HOT-ELECTRON PROGRAMMING OF A SILICON NOR CELL IN THE COLD: SOLUTION KEY

QUESTION

A silicon NOR cell is programmed by hot electrons from its channel. Compare injection at T = 233 K with injection at the reference temperature Tr = 300 K, at the same channel field.

(a) Derive the mean free path L(T) when optical phonons are the scatterers. [5 marks]
(b) Derive the injection probability P(T) and the sign of its temperature dependence. [7 marks]
(c) Evaluate P(T)/P(Tr). [4 marks]
(d) Find the change in programming time at fixed field, and the change in field that would keep P at its reference value. [4 marks]

Conventions and premises

q is the positive elementary charge, k the Boltzmann constant and F the magnitude of a uniform field. An electron that moves a distance z along the electric force gains the energy qFz. B is the barrier energy, measured from the conduction-band edge of the channel.

An electron starts at the band edge and counts as lucky if it gains B without a collision. Any collision, whether it emits or absorbs a phonon, ends the lucky flight. The mean free path does not depend on the electron's energy. The supply of electrons, the fraction of lucky electrons that enter the storage layer, F, B and the phonon energy Ep are the same at both temperatures.

Data

The optical-phonon wavenumber of silicon is 517 cm⁻¹ at 300 K (compiled values, Ioffe Institute). Multiplied by hc, it gives Ep = 64.1 meV.

The model cell has an assumed barrier B = 3.2 eV, an assumed field F = 0.05 V/nm and an assumed low-temperature mean free path L0 = 10 nm. The numerical answers belong to this model cell.

WRONG ATTEMPT (the reasoning and the answer in this section are wrong)

W1. The electron has to surmount a barrier, and the lattice can supply energy through phonon absorption.

W2. The supply of phonons of energy Ep varies as exp(−Ep/kT), so injection is thermally activated:

    Pw(T) = A exp(−Ep/kT), with A independent of temperature.

W3. The ratio of the two probabilities is therefore

    Pw(T)/Pw(Tr) = exp[−(Ep/k)(1/T − 1/Tr)] = 0.490.

W4. Wrong answer: cooling the cell from 300 K to 233 K multiplies injection by 0.490, and the programming pulse must be made 2.04 times as long.

THE SYMPTOM

Let T tend to zero at fixed field. The formula in W2 then gives Pw → 0, whatever the field and whatever the finite value of A.

The premises of the question give something else. With no thermal phonons left, an electron can still emit phonons, and its mean free path is the finite length L0. The field still delivers the energy B over the finite distance B/(qF). A flight of that length without a collision has the probability exp[−B/(qFL0)], which is 0.00166 for the model cell and not zero. An injection law that vanishes in this limit contradicts the model it is meant to describe.

THE FAULTY LINE

The fault is in W2. It takes the thermal factor of the phonon population for the probability that an electron crosses the barrier.

In this model the energy B comes from the field. One absorbed phonon would supply 2.0 % of B, and the absorption is itself a collision that ends the lucky flight. The phonon population therefore belongs in the collision rate. More phonons mean more collisions and fewer lucky electrons.

MENDED DERIVATION

(a) Mean free path

Let y = Ep/(kT). The thermal mean number of phonons in a mode of energy Ep is

    N = Σ n exp(−ny) / Σ exp(−ny) = 1/(exp(y) − 1), with n = 0, 1, 2, ...

Phonon emission has a rate proportional to N + 1, and absorption has a rate proportional to N. With the same coefficient Γ0 for both, the total collision rate is

    Γ = Γ0 (N + 1) + Γ0 N = Γ0 (2N + 1).

The bracket can be rewritten:

    2N + 1 = (exp(y) + 1)/(exp(y) − 1) = coth(y/2) = coth(Ep/(2kT)).

At a given speed v the mean free path is v/Γ. Writing L0 = v/Γ0 for its value as T → 0 gives

    L(T) = L0 / (2N + 1) = L0 tanh(Ep/(2kT)).

(b) Injection probability

Let S(z) be the probability that an electron has travelled a distance z without a collision. In a further step dz it collides with probability dz/L, so

    dS/dz = −S/L, with S(0) = 1, hence S(z) = exp(−z/L).

The electron has gained B when qFd = B, that is, after a distance

    d = B/(qF) = 64 nm.

The injection probability, up to the fixed fraction named in the premises, is P = S(d). With the dimensionless number

    b = B/(qFL0) = 6.40,

the result is

    P(T) = exp[−B/(qFL(T))] = exp[−b coth(Ep/(2kT))].

For the sign, put u = Ep/(2kT). Then d(coth u)/du = −1/sinh²u and du/dT = −Ep/(2kT²), so that

    d(ln P)/dT = −b Ep / (2kT² sinh²u).

Every factor after the minus sign is positive. At fixed field, injection falls on heating and rises on cooling.

The same result can be written with the phonon number:

    P(T) = exp(−b) · exp(−2bN).

The first factor is the injection probability as T → 0. The second is the loss caused by thermal phonons. The population on which W2 relied is present, but it enters through N in the exponent and with a minus sign.

An Arrhenius plot, ln P against 1/(kT), shows the reversal directly. Its apparent activation energy is

    Ea = −d(ln P)/d(1/(kT)) = −b Ep / (2 sinh²u),

which is −36.6 meV at 233 K. The wrong attempt has +Ep = 64.1 meV in its place.

(c) Ratio of the probabilities

Values for the model cell at T = 233 K:

    N = 0.0428
    coth(Ep/(2kT)) = 1.086
    L = 9.21 nm
    ln P = −6.948
    P = 9.60 × 10⁻⁴

Values for the model cell at Tr = 300 K:

    N = 0.0914
    coth(Ep/(2kTr)) = 1.183
    L = 8.45 nm
    ln P = −7.571
    P = 5.15 × 10⁻⁴

Dividing the two probabilities gives

    P(T)/P(Tr) = exp{b [coth(Ep/(2kTr)) − coth(Ep/(2kT))]} = 1.86.

The cold cell injects 1.86 times as much as the cell at the reference temperature.

(d) Programming time and field

At fixed field and fixed electron supply, the injected current is proportional to P. The time needed to store a given charge is therefore proportional to 1/P:

    t(T)/t(Tr) = P(Tr)/P(T) = 0.537.

The pulse can be shortened in the cold.

To hold P at its reference value instead, the exponent B/(qFL) must stay the same. With B fixed, this requires the product FL to stay the same:

    F(T)/F(Tr) = L(Tr)/L(T) = coth(Ep/(2kT)) / coth(Ep/(2kTr)) = 0.918.

For the model cell the field falls from 0.05 V/nm at 300 K to 0.0459 V/nm at 233 K.

SIZE OF THE ERROR AT 233 K

    Injection relative to 300 K, wrong attempt: 0.490
    Injection relative to 300 K, mended result: 1.86
    Mended result divided by wrong result: 3.80

The wrong attempt has the wrong direction as well as the wrong size: it predicts a loss where the model gives a gain.

On cooling from Tr = 300 K, the mended curve rises and levels off at a finite value, while the wrong one falls towards zero; the two cross at Tr, where both ratios equal 1. The curves show P(T)/P(Tr) and Pw(T)/Pw(Tr) against temperature, with B = 3.2 eV, F = 0.05 V/nm and L0 = 10 nm held fixed.

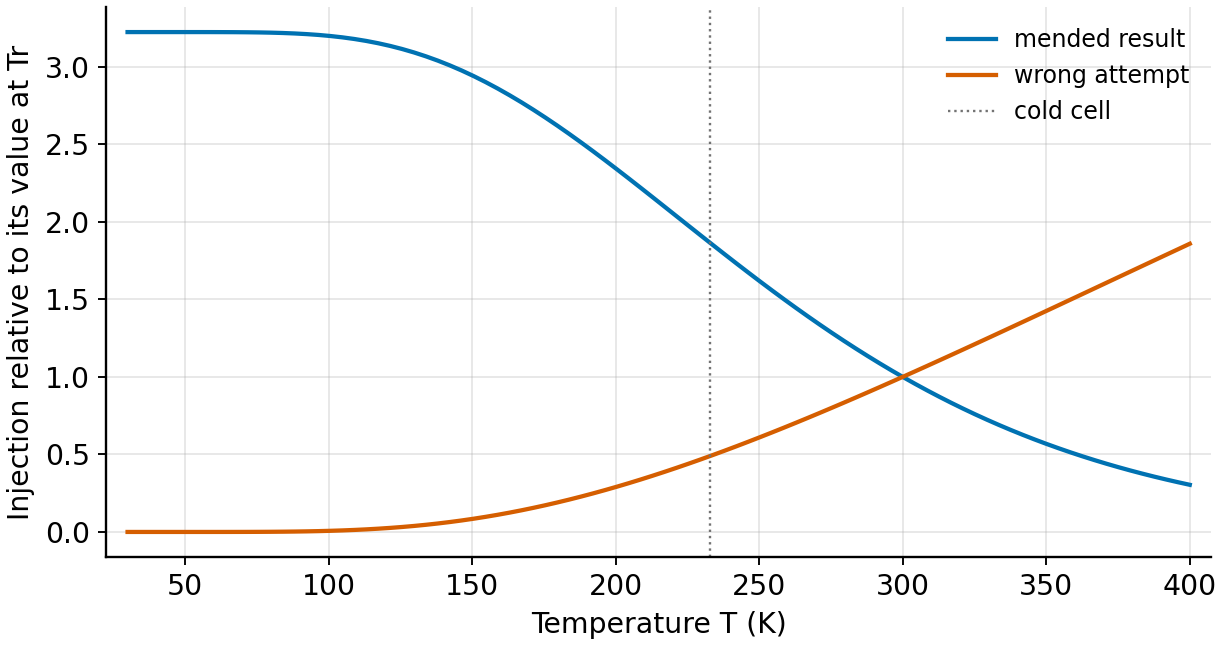

The consequence for programming follows from part (d). Suppose the pulse is lengthened by the factor 2.04 that the wrong attempt prescribes. At fixed field the charge injected in the cold is then the product of the longer time and the larger current, which is 3.80 times the intended charge.

CHECK THROUGH THE FIELD

The two laws also differ in how their temperature ratios respond to the field. In the mended result, ln[P(T)/P(Tr)] is proportional to b and hence to 1/F. Doubling the field halves this logarithm, so the ratio becomes its own square root, 1.37. In the wrong attempt the ratio contains no field and stays at 0.490.

MARKING

(a) 2 marks for adding emission and absorption to obtain 2N + 1; 2 marks for the step to coth; 1 mark for L(T).
(b) 2 marks for the survival law; 2 marks for the distance B/(qF); 1 mark for P(T); 2 marks for the derivative and its sign.
(c) 2 marks for the ratio formula; 2 marks for its value.
(d) 2 marks for the time ratio; 2 marks for the field ratio.

An answer that starts from W2 earns no marks in (b) or (c). It can earn the marks for the time ratio in (d) if it correctly uses time proportional to 1/P with its own probability ratio.